\section*{Growth or decay of a corrugation during overgrowth: margin comments}

\paragraph{The statement.}
A layer grows in the $z$ direction at mean rate $v$. Its surface is $z=\zeta(x,t)=a(t)\cos qx$, measured from the mean surface, with $q>0$ and $aq\ll1$. Growth species diffuse through the gas with diffusivity $D$ and are incorporated with the first-order rate constant $k$. With $L=D/k$ and a capillary surface-diffusion constant $B$,
\begin{equation}
\sigma\equiv\frac{1}{a}\frac{da}{dt}=\frac{vq}{1+qL}-Bq^4 .
\label{eq:main}
\end{equation}
Positive $\sigma$ means that the corrugation grows. For $qL\gg1$ the leading-order condition for flattening is $q>(v/BL)^{1/4}$. The comments below derive both statements, correct the threshold to higher order, and ask how much layer must be grown before flattening matters.

\paragraph{On ``diffusion layer'': which equation is solved.}
In the frame of the mean surface the gas concentration $c$ obeys $\partial_t c-v\,\partial_z c=D\nabla^2c$. For a disturbance of wavenumber $q$ the two left-hand terms, compared with $Dq^2c$, have the relative sizes $|\sigma|/(Dq^2)$ and $v/(Dq)$. If both are small, $\nabla^2c=0$ remains for the disturbance. The mean profile is linear across a layer of thickness $\delta$ if $v\delta/D\ll1$. The advancing solid also sweeps up gas at the rate $vc$, which is dropped against $kc$ if $v/k\ll1$. The diffusion equation itself needs $q\ell\ll1$, with $\ell$ the mean free path of the growth species. These are the premises on the gas. The constant $k$ is taken as independent of slope and curvature, and species are incorporated where they arrive.

\paragraph{On the factor $1/(1+qL)$: two effects of one crest.}
Let $G$ be the mean concentration gradient and $\Omega$ the solid volume per incorporated group-III atom. On the flat surface $DG=kc_s$, so $c_s=GL$ and $v=\Omega DG$. For a thick layer, $q\delta\gg1$, write
\begin{equation}
c=G(L+z)+b\,e^{-qz}\cos qx .
\end{equation}
To first order in $a$, the condition $D\,\partial_nc=kc$ on the corrugated surface becomes
\begin{equation}
-Dqb=k(Ga+b),\qquad b=-\frac{Ga}{1+qL}.
\end{equation}
The crest reaches into richer gas, which contributes $Ga$. It also depletes that gas, which contributes $b$. The extra growth rate at the crest is
\begin{equation}
\Omega k(Ga+b)=\frac{v}{L}\,\frac{qL}{1+qL}\,a=\frac{vq}{1+qL}\,a .
\end{equation}
For $qL\gg1$ lateral diffusion removes the depletion and the gain $va/L$ of the undisturbed gradient survives. For $qL\ll1$ the two contributions nearly cancel, and the remainder is $vqa$.

\paragraph{On ``capillary'': where the fourth power comes from.}
Let $\gamma$ be the surface stiffness, taken as constant. At small slope the curvature part of the chemical potential is $\mu=-\Omega\gamma\,\zeta''$. A surface flux $J=-M\mu'$, with mobility coefficient $M$, changes the height at the rate $-\Omega J'$. Hence
\begin{equation}
\partial_t\zeta=-B\,\zeta'''' ,\qquad B=\Omega^2M\gamma ,
\end{equation}
and $\zeta\propto\cos qx$ gives $-Bq^4$. The constant $B$ is proportional to $M$, so low surface mobility means small $B$ at given $\gamma$ and $\Omega$. To first order in $a$ the transport and capillary contributions add, which completes \eqref{eq:main}.

\paragraph{On dimensions: one number orders the problem.}
The five quantities $\sigma,q,v,L,B$ contain two independent dimensions, length and time. Three dimensionless groups follow:
\begin{equation}
s=\frac{\sigma L}{v},\qquad X=qL,\qquad \Lambda=\frac{vL^3}{B},
\qquad s=\frac{X}{1+X}-\frac{X^4}{\Lambda}.
\label{eq:scaled}
\end{equation}
The group $\Lambda$ compares transport with capillarity at $q=1/L$. A large $\Lambda$ results from fast growth, slow incorporation or low surface mobility. Dimensional analysis alone leaves the function $s(X,\Lambda)$ open; the boundary-value problem supplies it.

\paragraph{On small and large parameters, taken one at a time.}
In each case the other parameters of \eqref{eq:main} are held fixed. When $L$ is varied at fixed $v$, the supply is understood to be adjusted.

\emph{Incorporation length.} Expansion of the transport term gives
\begin{equation}
\frac{vq}{1+qL}=
\begin{cases}
vq\,(1-qL+\dots), & qL\ll1,\\[2pt]
\dfrac{v}{L}\left(1-\dfrac{1}{qL}+\dots\right), & qL\gg1 .
\end{cases}
\end{equation}
The leading forms meet at $qL=1$, where the full term is half of either. The corrugation grows if
\begin{equation}
L<\frac{v}{Bq^4}-\frac1q .
\end{equation}
If $v\le Bq^3$, the right side is not positive and no value of $L$ permits growth.

\emph{Growth rate.} Define $v_*=Bq^3(1+qL)$. Then
\begin{equation}
\sigma=-Bq^4\left(1-\frac{v}{v_*}\right)=\frac{vq}{1+qL}\left(1-\frac{v_*}{v}\right).
\end{equation}
The first form displays the correction to pure capillary decay at small $v$, the second the correction to pure transport growth at large $v$. The crossover is $v=v_*$.

\emph{Surface mobility.} With $B_*=v/[q^3(1+qL)]$ the same factorisation reads $\sigma=B_*q^4(1-B/B_*)$. Small $B$ gives growth with relative correction $-B/B_*$. Large $B$ gives $-Bq^4(1-B_*/B)$.

\emph{Wavenumber.} As $q\to0$, $\sigma=vq-vLq^2+\dots$; the correction comes from finite incorporation, since capillarity enters at fourth order. As $q\to\infty$, $\sigma=-Bq^4+v/L+\dots$, so the leading correction is a constant growth rate.

\paragraph{On ``exceeds $(v/BL)^{1/4}$'': the threshold and its correction.}
Setting $s=0$ in \eqref{eq:scaled} and dividing by $X$ gives
\begin{equation}
X_c^3(1+X_c)=\Lambda .
\label{eq:threshold}
\end{equation}
The left side increases from zero without bound, so there is one positive root. Every $q$ below $q_c=X_c/L$ grows and every $q$ above it decays. With $r=\Lambda^{1/4}$,
\begin{equation}
X_c=
\begin{cases}
r-\dfrac14+\dfrac{3}{32r}+\dots, & \Lambda\gg1,\\[6pt]
\Lambda^{1/3}-\dfrac13\Lambda^{2/3}+\dots, & \Lambda\ll1 .
\end{cases}
\label{eq:xc}
\end{equation}
For the first line, write \eqref{eq:threshold} as $X_c(1+1/X_c)^{1/4}=r$ and expand in $1/X_c$. For the second, write $X_c(1+X_c)^{1/3}=\Lambda^{1/3}$ and expand in $X_c$. In dimensional form
\begin{equation}
q_c=\left(\frac{v}{BL}\right)^{1/4}-\frac{1}{4L}+\dots\quad(\Lambda\gg1),
\qquad
q_c=\left(\frac{v}{B}\right)^{1/3}+\dots\quad(\Lambda\ll1).
\end{equation}
Since $X_c^4<\Lambda$ by \eqref{eq:threshold}, the true threshold lies below $(v/BL)^{1/4}$. Corrugations in the narrow interval between the two values already flatten. The condition $qL\gg1$ at the threshold is a condition on $\Lambda$, namely $\Lambda^{1/4}\gg1$. The two leading laws meet at $\Lambda=1$, where \eqref{eq:threshold} gives $X_c=0.819$.

\paragraph{On the corrugation that grows fastest.}
The derivative $\partial s/\partial X$ vanishes where
\begin{equation}
4X_m^3(1+X_m)^2=\Lambda .
\end{equation}
This also has one positive root, and it is the maximum because $\partial s/\partial X$ falls from positive to negative there. With $p=(\Lambda/4)^{1/5}$ and $u=(\Lambda/4)^{1/3}$,
\begin{align}
\Lambda\gg1:&\quad X_m=p-\frac25+\dots, & s_m&=1-\frac{5}{4p}+\frac{1}{p^2}+\dots,\\
\Lambda\ll1:&\quad X_m=u-\frac23u^2+\dots, & s_m&=\frac34u-u^2+\dots .
\end{align}
At large $\Lambda$ the threshold scales as $\Lambda^{1/4}$ but the maximum as $\Lambda^{1/5}$. The ratio $q_c/q_m$ therefore increases as $\Lambda^{1/20}$. The leading laws for $X_m$ meet at $\Lambda=4$.

\paragraph{On ``thick'': what finite thickness changes.}
Fix the concentration at height $\delta$ above the mean surface. The disturbance then contains $\sinh q(\delta-z)/\sinh q\delta$ in place of $e^{-qz}$, and the boundary condition gives
\begin{equation}
\sigma=\frac{vq}{\tanh q\delta+qL}-Bq^4 .
\end{equation}
For $q\delta\gg1$, $\tanh q\delta=1-2e^{-2q\delta}+\dots$, so the transport term is raised by the relative amount $2e^{-2q\delta}/(1+qL)$. For $q\delta\ll1$ it tends to $v/(L+\delta)$ instead of $vq$. The limit $q\to0$ taken earlier thus means $1/\delta\ll q\ll1/L$, an interval that exists if $\delta\gg L$.

\paragraph{On ``flattens'': the sign of $\sigma$ is not yet a flat surface.}
After overgrowth by the mean thickness $H=vt$, at constant parameters,
\begin{equation}
\ln\frac{a(H)}{a(0)}=H\left(\frac{q}{1+qL}-\frac{B}{v}q^4\right)<\frac{H}{L}.
\label{eq:thickness}
\end{equation}
The bound holds because $q/(1+qL)<1/L$. A layer much thinner than $L$ can thus amplify a corrugation only slightly. For decay, ask for the wavenumber $q_e$ whose amplitude falls by the factor $e$. With $A=1+L/H$ and $q_eL\gg1$, equation \eqref{eq:thickness} gives
\begin{equation}
q_eL=(A\Lambda)^{1/4}-\frac{1}{4A}+\dots,\qquad
q_e\simeq\left[\frac{v}{B}\left(\frac1H+\frac1L\right)\right]^{1/4}.
\end{equation}
The crossover is at $H=L$. For $H\gg L$ the useful threshold approaches the stability threshold,
\begin{equation}
q_e\simeq\left(\frac{v}{BL}\right)^{1/4}\left(1+\frac{L}{4H}\right).
\end{equation}
For $H\ll L$ it becomes
\begin{equation}
q_e\simeq\left(\frac{v}{BH}\right)^{1/4}\left(1+\frac{H}{4L}\right),
\end{equation}
and the incorporation length drops out at leading order.

\paragraph{On AlGaAs: two species in place of one.}
Let Al and Ga species diffuse independently, with lengths $L_1,L_2$ and shares $\phi,1-\phi$ of the mean growth rate. Let $\Omega$ be the same for both. Their transport terms add:
\begin{equation}
\sigma=vq\left(\frac{\phi}{1+qL_1}+\frac{1-\phi}{1+qL_2}\right)-Bq^4 .
\end{equation}
For short waves, $qL_i\gg1$, the length $L$ in $v/L$ is replaced by a harmonic mean, $1/L=\phi/L_1+(1-\phi)/L_2$. For long waves, $qL_i\ll1$, the correction $-vLq^2$ contains the arithmetic mean $L=\phi L_1+(1-\phi)L_2$. One fitted $L$ serves both limits if $L_1=L_2$.

The Al fraction also acquires a ripple. If the capillary flux carries the mean composition, it changes both partial growth rates in the same proportion and cancels from the fraction. What remains at a crest is
\begin{equation}
\Delta\phi=\phi(1-\phi)\left(\frac{q}{1+qL_1}-\frac{q}{1+qL_2}\right)a .
\end{equation}
The species with the shorter incorporation length is enriched on the crests.

\paragraph{On numbers: a low-mobility model overgrowth.}
Consider a model AlGaAs layer with $L_1=L_2=L$, grown at 0.5~nm/s to a thickness of 5~$\mu$m. The following values are assumed: $L=$ 20~$\mu$m, $B=$ 0.0001~$\mu$m$^4$/s, $D=$ 0.3~cm$^2$/s, $\delta=$ 5~mm and $\ell=$ 0.2~$\mu$m. All results belong to this model.

Here $r=\Lambda^{1/4}=$ 14.1, and the root of \eqref{eq:threshold} is $X_c=$ 13.9. The critical wavelength $2\pi/q_c$ is 9.04~$\mu$m, against 8.89~$\mu$m from the leading law. The fastest growth occurs at 21.2~$\mu$m. Decay by the factor $e$ within this layer requires a wavelength of at most 5.96~$\mu$m. Wavelengths between this value and the critical one do decay, but by less than that factor.

\begin{center}
\begin{tabular}{ccc}
\hline
wavelength ($\mu$m) & $qL$ & $a(H)/a(0)$\\
\hline
6 & 20.9 & 0.381\\
8 & 15.7 & 0.865\\
12 & 10.5 & 1.17\\
20 & 6.28 & 1.23\\
100 & 1.26 & 1.15\\
\hline
\end{tabular}
\end{center}

The first two corrugations decay and the other three grow. The bound $e^{H/L}$ is 1.28. Over the table $q\ell$ is at most 0.209 and $q\delta$ at least 314. The ratios $v/(Dq)$, $Bq^2/D$, $v\delta/D$ and $v/k$ all stay below 0.0001. The first two also bound $|\sigma|/(Dq^2)$, because $\sigma$ is a difference of two positive terms.

\paragraph{On ``low surface mobility'': a weak lever on wavelength.}
At large $\Lambda$ the critical wavelength scales as $B^{1/4}$. Take a comparison layer whose $B$ is larger by an assumed factor of 100, all else being equal. The leading law predicts a critical wavelength longer by the factor 3.16; equation \eqref{eq:threshold} gives 3.28, and the wavelength itself is 29.6~$\mu$m. The excess over the leading law comes from the term $-1/4$ in \eqref{eq:xc}, which weighs more when $r$ is smaller.

The decay rate at fixed wavelength responds more strongly, since $Bq^4$ is linear in $B$. Low mobility therefore shifts the boundary between growth and decay slowly, while it reduces the capillary smoothing of a given corrugation in full proportion.

The shift of the boundary between growth and decay with $B$ is shown by the amplitude ratio \eqref{eq:thickness}, plotted against wavelength for the model layer and for the comparison layer with $B$ larger by the factor 100, both at $v=$ 0.5~nm/s, $H=$ 5~$\mu$m and $L=$ 20~$\mu$m. The crossing of $a(H)/a(0)=1$ moves only from 9.04~$\mu$m to 29.6~$\mu$m. At long wavelengths, where capillarity is negligible, the two curves merge.

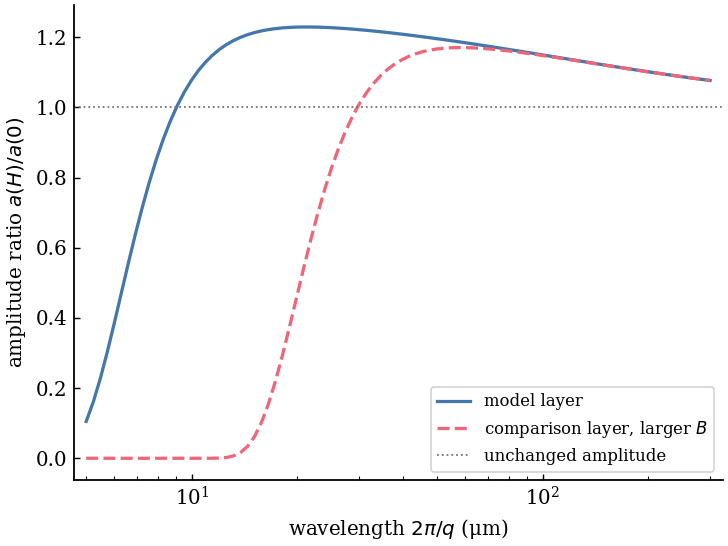

Lower mobility also moves the threshold towards the mean free path. Because $q_c<(v/BL)^{1/4}$, the threshold stays within the diffusion description if $B\gg v\ell^4/L$. In the model layer $(v/BL)^{1/4}\ell=$ 0.141.